\section*{Shortest slicing time of a round ingot at limited bow}

A wire cuts a round crystal of radius $R$ perpendicular to the crystal axis. If the bow of the wire inside the cut may not exceed $h$, the quasi-steady Preston model gives the lower bound
\begin{equation}
t_{\min}=\frac{2R^3}{3KVTh}
\label{eq:claim}
\end{equation}
on the slicing time. Here $V$ is the wire speed, $T$ the wire tension, and $K$ the Preston coefficient for a load per unit length. The bound belongs to a feed speed that varies as the inverse square of the chord. The derivation below also gives the position of the wire as a function of time and the time that a ceiling on the feed speed adds.

\section*{Premises and conventions}

All quantities refer to one wire and one cut. The coordinate $y$ runs along the feed direction and is fixed to the crystal, with $y=0$ on the crystal axis. The wire enters at $y=-R$ and leaves at $y=R$. The coordinate $x$ runs along the wire, with $x=0$ in the middle of the cut.

The wire meets the crystal surface at two points. The straight line between them is the chord. Its position is $y$, and its length is
\begin{equation}
L(y)=2\sqrt{R^2-y^2},\qquad L^2=4(R^2-y^2).
\label{eq:chord}
\end{equation}
The feed speed $v=dy/dt$ is the speed of this chord relative to the crystal. It equals the speed of the machine table relative to the wire guides when the deflection of the wire outside the crystal is constant in time.

The model rests on five premises.
\begin{enumerate}
\item \textbf{Preston cutting.} Where the wire presses on the crystal with force $q$ per unit length, it cuts at the speed $KVq$. The coefficient $K$ and the speed $V$ are constant, and $K$ has the unit m/N.
\item \textbf{Flexible wire.} The tension $T$ is constant along the cut and in time. Bending stiffness, weight and inertia of the wire are left out.
\item \textbf{Small slope.} The angle between wire and chord is small, so its sine and tangent are replaced by the slope.
\item \textbf{Quasi-steady cutting.} At each moment all points of the wire inside the cut advance into the crystal at the common speed $v$.
\item \textbf{Limited bow.} The largest distance $b$ between wire and chord inside the cut satisfies $b\le h$ throughout the cut.
\end{enumerate}
The slicing time is the time in which the chord moves from $y=-R$ to $y=R$.

\section*{Step 1: the load along the wire is uniform}

By the fourth premise, every point of the wire in the cut advances at speed $v$. By the first premise, the local cutting speed is $KVq$. Equating the two gives
\begin{equation}
v=KVq,\qquad q=\frac{v}{KV}.
\label{eq:preston}
\end{equation}
The right-hand side does not depend on $x$, so the line load is the same at every point of the cut. This uniformity follows from the quasi-steady premise and needs no separate assumption.

\section*{Step 2: the bow that belongs to this load}

Let $w(x)$ be the distance by which the wire lags behind the chord, counted positive against the feed direction. The crystal pushes the wire in the direction of positive $w$ with force $q$ per unit length. Consider the piece of wire between $x$ and $x+dx$. At small slope, the tension contributes the transverse force $T\,w'(x+dx)$ at one end and $-T\,w'(x)$ at the other. The balance of transverse forces is
\begin{equation}
T\,w'(x+dx)-T\,w'(x)+q\,dx=0 .
\end{equation}
Division by $dx$ and the limit $dx\to0$ give
\begin{equation}
T\,w''(x)=-q .
\label{eq:balance}
\end{equation}
The load is symmetric about the middle of the cut, so $w'(0)=0$. A first integration gives $w'(x)=-qx/T$. At the surface of the crystal the wire lies on the chord, so $w(\pm L/2)=0$. A second integration then gives
\begin{equation}
w(x)=\frac{q}{2T}\left(\frac{L^2}{4}-x^2\right).
\label{eq:parabola}
\end{equation}
The wire forms a parabola whose largest lag is at $x=0$:
\begin{equation}
b=w(0)=\frac{qL^2}{8T}.
\label{eq:bow}
\end{equation}
At fixed load and tension, the bow grows as the square of the chord. This square fixes the form of the fastest feed program.

\section*{Step 3: from the bow limit to a feed limit}

Insert the load from Eq.~(\ref{eq:preston}) into Eq.~(\ref{eq:bow}):
\begin{equation}
b=\frac{vL^2}{8KVT},\qquad v=\frac{8KVT\,b}{L^2}.
\label{eq:feedbow}
\end{equation}
At a given chord, feed speed and bow are proportional. The condition $b\le h$ is therefore equivalent to
\begin{equation}
v(y)\le v_*(y)=\frac{8KVTh}{L(y)^2}=\frac{2KVTh}{R^2-y^2}.
\label{eq:vstar}
\end{equation}
The function $v_*$ is the largest feed speed that the bow limit admits at position $y$. A slower feed also respects the limit, at the price of a smaller bow and a longer cut. The limit $v_*$ is lowest where the chord is longest, on the crystal axis:
\begin{equation}
v_0=v_*(0)=\frac{2KVTh}{R^2}.
\label{eq:v0}
\end{equation}
With the scaled position $s=y/R$, which runs from $-1$ to $1$, the limit becomes
\begin{equation}
v_*=\frac{v_0}{1-s^2}.
\end{equation}

\section*{Step 4: the minimum of the total time}

The line load is not negative, so $v\ge0$ by Eq.~(\ref{eq:preston}) and the chord never moves backwards. A pause adds time without progress, so it is enough to compare programs with $v>0$. Their total time is
\begin{equation}
t=\int_{-R}^{R}\frac{dy}{v(y)} .
\label{eq:time}
\end{equation}
Since $v\le v_*$ at every position, $1/v\ge1/v_*$ at every position. The inequality survives integration:
\begin{equation}
t\ \ge\ \int_{-R}^{R}\frac{dy}{v_*(y)}
=\frac{1}{2KVTh}\int_{-R}^{R}(R^2-y^2)\,dy .
\label{eq:bound}
\end{equation}
The remaining integral is
\begin{equation}
\int_{-R}^{R}(R^2-y^2)\,dy=2R^3-\frac{2R^3}{3}=\frac{4R^3}{3}.
\end{equation}
Together they give
\begin{equation}
t\ \ge\ t_{\min}=\frac{1}{2KVTh}\cdot\frac{4R^3}{3}=\frac{2R^3}{3KVTh}=\frac{4R}{3v_0},
\label{eq:result}
\end{equation}
which is Eq.~(\ref{eq:claim}).

Equality in Eq.~(\ref{eq:bound}) requires $v=v_*$ at all positions, apart from a set of positions of zero total length. The bow limit alone thus permits many feed programs. The demand for the shortest time selects the one with $v\propto1/L^2$, and this program holds the bow at $h$ throughout the cut.

At entry and exit the chord shrinks to zero and $v_*$ grows without bound. The time integral still converges, because its integrand $1/v_*$ goes to zero there. A program whose feed speed stays below a finite ceiling takes longer than $t_{\min}$. Step 7 shows that the shortest time under the ceiling approaches $t_{\min}$ as the ceiling is raised.

\section*{Step 5: the position of the wire as a function of time}

Let $\tau=t/t_{\min}$ be the elapsed fraction of the minimum time, with $t=0$ at entry. For the program $v=v_*$, the relation $dt=dy/v_*$ gives
\begin{equation}
\tau=\frac{R}{v_0t_{\min}}\int_{-1}^{s}(1-p^2)\,dp
=\frac34\left(s-\frac{s^3}{3}+\frac23\right)
=\frac{2+3s-s^3}{4}.
\label{eq:tau}
\end{equation}
This cubic can be solved for $s$ in closed form. Put $s=2\sin\theta$ and use $\sin3\theta=3\sin\theta-4\sin^3\theta$:
\begin{equation}
3s-s^3=6\sin\theta-8\sin^3\theta=2\sin3\theta .
\end{equation}
Equation~(\ref{eq:tau}) then reads $\sin3\theta=2\tau-1$. The range $-1\le s\le1$ corresponds to $-\pi/6\le\theta\le\pi/6$, so $3\theta$ lies between $-\pi/2$ and $\pi/2$. This is the range of the principal arcsine, and the solution is
\begin{equation}
y(\tau)=2R\,\sin\left[\frac13\arcsin(2\tau-1)\right].
\label{eq:program}
\end{equation}
The formula returns $y=-R$ at $\tau=0$, $y=0$ at $\tau=1/2$ and $y=R$ at $\tau=1$. After a quarter of the time, $\arcsin(-1/2)=-\pi/6$ gives $y=-2R\sin(\pi/18)$.

\section*{Step 6: the cost of a bow below the limit}

Other programs can be compared through the bow that they produce. Insert Eq.~(\ref{eq:feedbow}) into Eq.~(\ref{eq:time}), use $L^2=4R^2(1-s^2)$, and divide by $t_{\min}$:
\begin{equation}
\frac{t}{t_{\min}}=\frac34\int_{-1}^{1}(1-s^2)\,\frac{h}{b(s)}\,ds .
\label{eq:weight}
\end{equation}
The weight $\frac34(1-s^2)$ integrates to one. The relative slicing time is therefore a weighted mean of $h/b$, and the weight is largest at the longest chord. An unused part of the permitted bow costs most time there.

\textbf{Constant feed speed.} The largest constant feed speed that respects the limit at every chord is $v_0$. By Eq.~(\ref{eq:feedbow}) its bow is $b=h(1-s^2)$. The integrand in Eq.~(\ref{eq:weight}) becomes one, and
\begin{equation}
\frac{t}{t_{\min}}=\frac34\cdot2=\frac32 .
\label{eq:constfeed}
\end{equation}

\textbf{Constant area rate.} Let the product $vL$ be constant, so that the wire opens equal areas of cut in equal times. Then $v\propto1/L$, and Eq.~(\ref{eq:feedbow}) gives $b\propto L$. The fastest such program reaches $b=h$ at the longest chord and has $b=h\sqrt{1-s^2}$. Hence
\begin{equation}
\frac{t}{t_{\min}}=\frac34\int_{-1}^{1}\sqrt{1-s^2}\,ds=\frac34\cdot\frac{\pi}{2}=\frac{3\pi}{8}.
\label{eq:constarea}
\end{equation}
The integral is the area of a half disk of unit radius.

Constant feed speed and constant area rate both take longer than the program with the bow held at $h$, as the elapsed time since entry shows when it is plotted against the chord position for the same $R$, $K$, $V$, $T$ and largest bow $h$. The three curves have the same slope on the crystal axis, where every program runs at $v_0$. The delay builds up towards entry and exit, where the two slower programs leave part of the permitted bow unused.

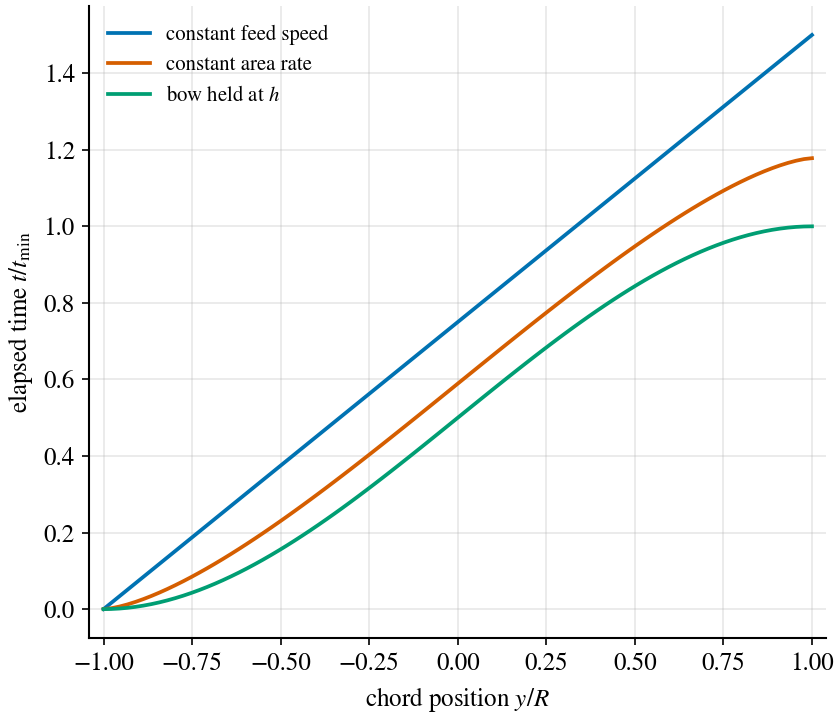

\section*{Step 7: a ceiling on the feed speed}

Add the condition $v\le v_{\mathrm m}$ with a constant $v_{\mathrm m}>v_0$, and write $r=v_{\mathrm m}/v_0$. At each position the feed speed is now limited by the smaller of $v_*$ and $v_{\mathrm m}$. The argument of Step 4 applies without change, so the fastest program follows this smaller value. The two limits are equal where $1-s^2=1/r$, that is, at $s=\pm s_1$ with
\begin{equation}
s_1=\sqrt{1-\frac1r}.
\end{equation}
For $|s|<s_1$ the bow limit sets the feed speed. For $|s|>s_1$ the ceiling sets it. With $R/(v_0t_{\min})=3/4$ and the symmetry in $s$, the relative time is
\begin{equation}
\frac{t_{\mathrm m}}{t_{\min}}=\frac32\left[\int_0^{s_1}(1-s^2)\,ds+\frac{1-s_1}{r}\right]
=\frac32\left[s_1-\frac{s_1^3}{3}+(1-s_1)(1-s_1^2)\right].
\end{equation}
The second form uses $1/r=1-s_1^2$. Multiplying out the last product gives $1-s_1-s_1^2+s_1^3$, so the bracket equals $1-s_1^2+\frac23s_1^3$. Therefore
\begin{equation}
\frac{t_{\mathrm m}}{t_{\min}}=\frac{3}{2r}+\left(1-\frac1r\right)^{3/2}.
\label{eq:ceiling}
\end{equation}
For $r\to1$ this is $3/2$, the value for constant feed speed. For $r\to\infty$ it tends to one. The bound $t_{\min}$ can thus be approached as closely as desired by raising the ceiling within the model.

\section*{Step 8: consistency of the quasi-steady and small-slope premises}

The parabola changes its shape while the chord changes its length. A wire point at fixed $x$ has the position $y-w(x,y)$, so it moves at the speed
\begin{equation}
\frac{d}{dt}\left[y-w(x,y)\right]=v\left(1-\frac{\partial w}{\partial y}\right).
\end{equation}
The quasi-steady premise drops $\partial w/\partial y$ against one. The solution itself shows how large this term is.

Where the bow is held at $h$, Eqs.~(\ref{eq:parabola}) and (\ref{eq:bow}) give
\begin{equation}
w=h\left(1-\frac{x^2}{R^2-y^2}\right),\qquad
\frac{\partial w}{\partial y}=-\frac{2h\,x^2y}{(R^2-y^2)^2}.
\end{equation}
The magnitude is largest at the ends of the chord, where $x^2=R^2-y^2$. There it equals
\begin{equation}
\left|\frac{\partial w}{\partial y}\right|=\frac{2h|y|}{R^2-y^2}.
\end{equation}
This grows from the axis outwards and diverges at $|y|=R$. The ceiling of Step 7 removes the divergence. Where $v=v_{\mathrm m}$, the load is $q=v_{\mathrm m}/(KV)$, and Eq.~(\ref{eq:parabola}) gives
\begin{equation}
w=\frac{v_{\mathrm m}}{2KVT}\left(R^2-y^2-x^2\right),\qquad
\frac{\partial w}{\partial y}=-\frac{v_{\mathrm m}\,y}{KVT}.
\end{equation}
The two magnitudes agree at the ends of the chord at $|s|=s_1$, and both grow with $|y|$. The largest value in the whole cut is therefore reached at $|y|=R$:
\begin{equation}
\epsilon=\frac{v_{\mathrm m}R}{KVT}=\frac{2rh}{R}.
\label{eq:epsilon}
\end{equation}
The quasi-steady premise requires $\epsilon\ll1$.

The slope of the wire is largest at the ends of the chord, where its magnitude is $4b/L$. In the bow-limited part this is $4h/L$, which rises as the chord shrinks. Under the ceiling $b\propto L^2$, so the slope falls with the chord. The maximum lies at the change between the two parts, where $L=2R/\sqrt r$:
\begin{equation}
\sigma=\frac{2h\sqrt r}{R}.
\label{eq:slope}
\end{equation}
The small-slope premise requires $\sigma\ll1$. Under the ceiling the bow also goes to zero at $y=R$, so the whole wire has left the crystal when the chord reaches the exit point.

\section*{Numerical illustration: a float-zone silicon crystal}

A float-zone silicon crystal of diameter $150\,\mathrm{mm}$ is cut with the wire speed $V=15\,\mathrm{m/s}$ and the tension $T=25\,\mathrm{N}$. The bow limit is $h=1\,\mathrm{mm}$, and the feed ceiling is set to $v_{\mathrm m}=20\,\mu\mathrm{m/s}$. The Preston coefficient is an assumed model parameter, $K=40\,\mathrm{nm/N}$. The times below are results of this model and scale as $1/K$ where no feed ceiling acts.

The radius is $R=75\,\mathrm{mm}$. At the longest chord, Eq.~(\ref{eq:bow}) with $b=h$ permits the line load
\begin{equation}
q_0=\frac{8Th}{(2R)^2}=8.89\,\mathrm{N/m},
\end{equation}
and Eq.~(\ref{eq:v0}) gives the feed speed $v_0=KVq_0=5.33\,\mu\mathrm{m/s}$. The lower bound on the slicing time is
\begin{equation}
t_{\min}=\frac{2R^3}{3KVTh}=5.21\ \mathrm{hours}.
\end{equation}
After a quarter of this time, Eq.~(\ref{eq:program}) places the chord at $y=-26.0\,\mathrm{mm}$.

The ceiling corresponds to $r=3.75$, and Eq.~(\ref{eq:ceiling}) gives $t_{\mathrm m}/t_{\min}=1.028$. The four programs compare as follows.

\begin{center}
\begin{tabular}{lc}
Feed program & Slicing time (hours)\\
\hline
Bow held at $h$, no ceiling (lower bound) & 5.21\\
Bow held at $h$, with feed ceiling & 5.35\\
Constant area rate & 6.14\\
Constant feed speed $v_0$ & 7.81
\end{tabular}
\end{center}

For the program with the ceiling, Eq.~(\ref{eq:epsilon}) gives $\epsilon=0.100$ and Eq.~(\ref{eq:slope}) gives $\sigma=0.0516$. These are the largest relative mismatch of the wire-point speed and the largest wire slope in the cut. The shortest slicing time with the feed ceiling is $5.35$ hours, against the lower bound of $5.21$ hours without it.